Dear colleague,

Open a contact for a time t with no bias across it, then close it again. The number Q of electrons that has crossed fluctuates. I derive its statistics here: the variance grows as ln t at short times and as t at long times, and one function covers both.

PREMISES AND CONVENTIONS

k is Boltzmann's constant and h = 2πħ. Q counts electrons transferred from left (L) to right (R), and energies are measured from the common chemical potential.

(P1) One spin-resolved channel of non-interacting electrons connects two long leads. The dispersion is linear, and the Fermi sea is filled without a lower limit. Densities are counted from their equilibrium values.

(P2) Both leads are in grand-canonical equilibrium at the same temperature T0 and the same chemical potential.

(P3) Scattering is instantaneous and independent of energy. While the contact is open, its 2×2 unitary matrix S is constant and its transmission probability is T = |S_RL|², with 0 < T < 1. While it is closed, S is diagonal.

(P4) Opening and closing each take a short ramp time τr, with τr ≪ t and τr ≪ ħ/(kT0). The ramps pump no charge. How they enter the calculation is specified in step 2.

The generating function is Z(χ) = ⟨exp(iχQ)⟩ for −π < χ < π, and the cumulants Cn follow from ln Z = Σ (iχ)ⁿ Cn/n!.

STEP 1. FROM COUNTING TO A 2×2 MATRIX

Let ψ(τ) = (ψ_L, ψ_R) be the incoming fields, labelled by their arrival time τ at the contact. The outgoing fields are Sψ. With P the projector on R, the electron numbers in the right lead before and after are

N_in = ∫dτ ψ†Pψ,   N_out = ∫dτ ψ†S†PSψ.

Q is the difference between a later and an earlier reading. The initial state commutes with N_in, so

Z(χ) = ⟨exp(iχN_out) exp(−iχN_in)⟩.

A product of exponentials of bilinear operators is again such an exponential, built from the product of the one-particle matrices. This holds up to a phase factor from the filled sea, which the no-pumping premise sets to one. The one-particle matrix is

R(τ) = exp(iχS†PS) exp(−iχP).

While the contact is closed, S is diagonal, so S†PS = P and R = 1. While it is open, R is a constant matrix R0.

To find its eigenvalues, write A = S†PS. Both A and P are projectors of rank one, hence

R0 = [1 + (e^{iχ} − 1)A] [1 + (e^{−iχ} − 1)P].

The determinant is e^{iχ}e^{−iχ} = 1. For the trace we need tr A = tr P = 1 and tr(AP) = |S_RR|² = 1 − T. We also need (e^{iχ} − 1)(e^{−iχ} − 1) = 2 − 2cos χ = 4 sin²(χ/2). Then

tr R0 = 2 − 4 sin²(χ/2) + 4(1 − T) sin²(χ/2) = 2 − 4T sin²(χ/2).

A unitary 2×2 matrix of determinant one has eigenvalues exp(±iχ*) and trace 2cos χ* = 2 − 4 sin²(χ*/2). Comparing the two traces gives

sin(χ*/2) = √T sin(χ/2),   (1)

where χ* is the branch that vanishes at χ = 0.

STEP 2. TWO INDEPENDENT MODES

Write R0 = V exp(iχ*σz) V†, with V unitary and constant in time. I now specify the ramps: during them the eigenvectors keep their open-contact values, and the eigenphases follow a window function w(τ),

R(τ) = V exp[iχ* w(τ) σz] V†.

The window w rises linearly from 0 to 1 during 0 < τ < τr and falls linearly back to 0 during t < τ < t + τr. This completes P4, and the results below belong to this edge model.

At zero bias and equal temperatures, the incoming correlations are proportional to the unit matrix in the L, R space. The rotated fields V†ψ = (c₊, c₋) therefore have the same correlations as ψ and are two independent equilibrium modes. With densities ρ± = c±†c±,

Z = ⟨exp(iχ*∫wρ₊dτ)⟩ ⟨exp(−iχ*∫wρ₋dτ)⟩.

Under P1 and P2, bosonization states that the density of each mode is a Gaussian variable. Let M be the variance of ∫wρdτ in one mode. Each factor equals exp(−χ*²M/2), so

ln Z = −χ*² M.   (2)

STEP 3. THE DENSITY CORRELATION

Define the thermal rate a = πkT0/ħ. With the Fermi function f, the correlation of one mode at time separation s is

g(s) = ⟨c†(s)c(0)⟩ = ∫(dω/2π) f(ħω) e^{iωs}.

Convergence at the bottom of the sea requires s → s − i0. Substitute x = ħω/(kT0) and use ∫dx e^{px}/(eˣ + 1) = π/sin(πp) over the whole real line, for 0 < Re p < 1. The result is

g(s) = a / [2πi sinh(as)].

Replacing ω by −ω and f by 1 − f shows that ⟨c(s)c†(0)⟩ is the same function. Wick's theorem then gives the connected density correlation as the product of the two:

K(s) = g(s)² = −a² / [4π² sinh²(a(s − i0))].   (3)

STEP 4. THE VARIANCE OF ONE MODE

Since d²/ds² ln sinh(as) = −a²/sinh²(as), we have K = F″ with F(s) = (1/4π²) ln sinh(as). In terms of the two times, F″(τ − τ′) = −∂²F/∂τ∂τ′. Two integrations by parts, with w = 0 at both ends, give

M = ∫∫ w(τ)w(τ′)K(τ − τ′) dτdτ′ = −(1/4π²) ∫∫ w′(τ)w′(τ′) ln|sinh a(τ − τ′)| dτdτ′.

The imaginary part of the logarithm is a constant plus an odd function of τ − τ′. The constant drops out because ∫w′dτ = 0, and the odd part drops out because the double integral is symmetric.

The derivative w′ is +1/τr on the opening ramp and −1/τr on the closing ramp. Let ⟨…⟩ denote the average over u = τ − τ′, with both times uniform on one ramp. Pairs on the same ramp occur twice with a plus sign, and pairs on different ramps twice with a minus sign. Therefore

M = (1/2π²) [⟨ln sinh a(t + u)⟩ − ⟨ln|sinh au|⟩].   (4)

Now use P4. Since |u| ≤ τr is short compared with t and with ħ/(kT0), the first average tends to ln sinh(at), and the second to ln a + ⟨ln|u|⟩. With z = |u|/τr, whose probability density is 2(1 − z),

⟨ln|u|⟩ = ln τr + 2∫(1 − z) ln z dz = ln τr − 3/2,

where z runs from 0 to 1. Define the edge time t0 by ln t0 = ⟨ln|u|⟩, which means t0 = τr e^{−3/2}. Then M = Λ/(2π²), with

Λ = ln[sinh(at)/(a t0)].

STEP 5. THE RESULT

Inserting M in (2) and writing out a gives

ln Z(χ) = −(χ*²/2π²) ln[ (ħ/(πkT0 t0)) sinh(πkT0 t/ħ) ],   sin(χ*/2) = √T sin(χ/2).   (5)

Changing the sign of χ changes the sign of χ* and leaves Z unchanged. The odd cumulants therefore vanish. This is the fluctuation relation at zero bias: transfers of +Q and −Q carry equal weight.

For the even cumulants, expand (1) in powers of χ:

χ*² = Tχ² − T(1 − T)χ⁴/12 + …

Comparison with ln Z = −C2χ²/2 + C4χ⁴/24 − … gives

C2 = (T/π²)Λ,   C4 = (1 − T)C2.   (6)

The modes are Gaussian in χ*, but Q is not Gaussian for T < 1, because (1) is nonlinear.

STEP 6. THE TWO REGIMES

Short times, τr ≪ t ≪ ħ/(πkT0): here sinh(at) → at, and the temperature cancels,

C2 → (T/π²) ln(t/t0).

Long times, t ≫ ħ/(πkT0): here sinh(at) → e^{at}/2, so Λ → at − ln(2at0). Because a/π² = 2kT0/h,

C2 → 2T kT0 t/h + (T/π²) ln[1/(2at0)].   (7)

The first term is Johnson-Nyquist noise. A conductance G = Te²/h has the two-sided current noise power 2kT0G, and multiplying by t/e² reproduces 2T kT0 t/h. The second term is what the two edges leave behind, and it does not grow with t.

The linear term can be checked for every χ against the long-time Levitov-Lesovik formula, which at zero bias reads

ln Z = (t/h) ∫dE ln[1 − 4T sin²(χ/2) f(1 − f)].

With x = E/(kT0), f(1 − f) = 1/[4cosh²(x/2)]. Using (1), the argument of the logarithm becomes (cosh x + cos χ*)/(cosh x + 1). Differentiate the integral over x with respect to χ* and use ∫dx/(cosh x + cos χ*) = 2χ*/sin χ*. The derivative is −2χ*. The integral vanishes at χ* = 0, so it equals −χ*², and

ln Z = −χ*² kT0 t/h.

This is the term of (5) that is linear in t.

ILLUSTRATION: AN OPENING OF 10 ns

Take a model point contact in a semiconductor, with one spin-resolved channel, held open for t = 10 ns at zero bias. I assume a transmission T = 0.6, a temperature T0 = 0.1 K and a ramp time τr = 1 ps.

The thermal time is ħ/(πkT0) = 24.3 ps, so at = 411, and the opening lies in the thermal regime. The edge time is t0 = 0.223 ps, which gives at0 = 0.00918.

The pieces of (7) are:

Johnson-Nyquist term: 2T kT0 t/h = 25.00
Edge term: (T/π²) ln[1/(2at0)] = 0.243
Sum: C2 = 25.25

The standard deviation of the transferred number is √C2 = 5.02 electrons, around a mean of zero. The edge term amounts to 0.97 percent of the Johnson-Nyquist term. The fourth cumulant is C4 = (1 − T)C2 = 10.1.

In this model, doubling the opening time would add another 25.00 to the variance and leave the edge term as it is.

The full variance C2 lies between its two limiting forms, following the logarithm at short times and merging with (7) beyond the thermal time ħ/(πkT0) = 24.3 ps. All three are plotted against the opening time t, on a logarithmic time axis, with T = 0.6, T0 = 0.1 K and τr = 1 ps held fixed.

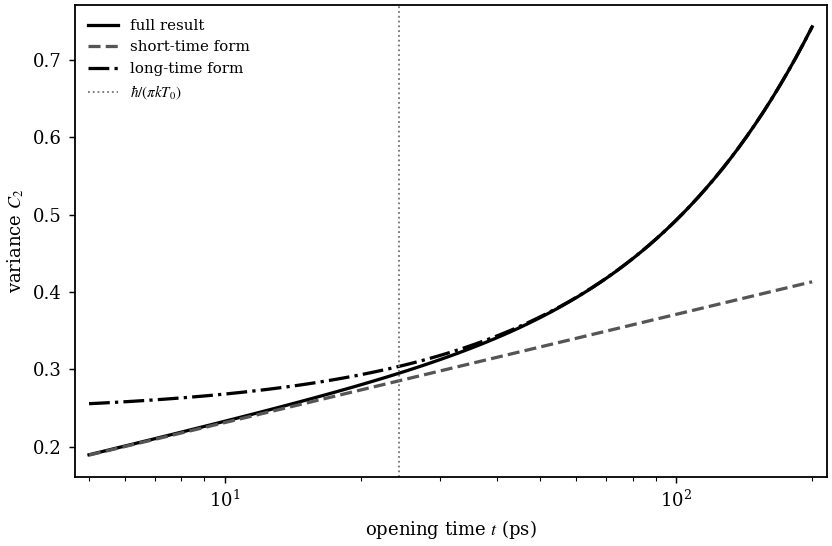

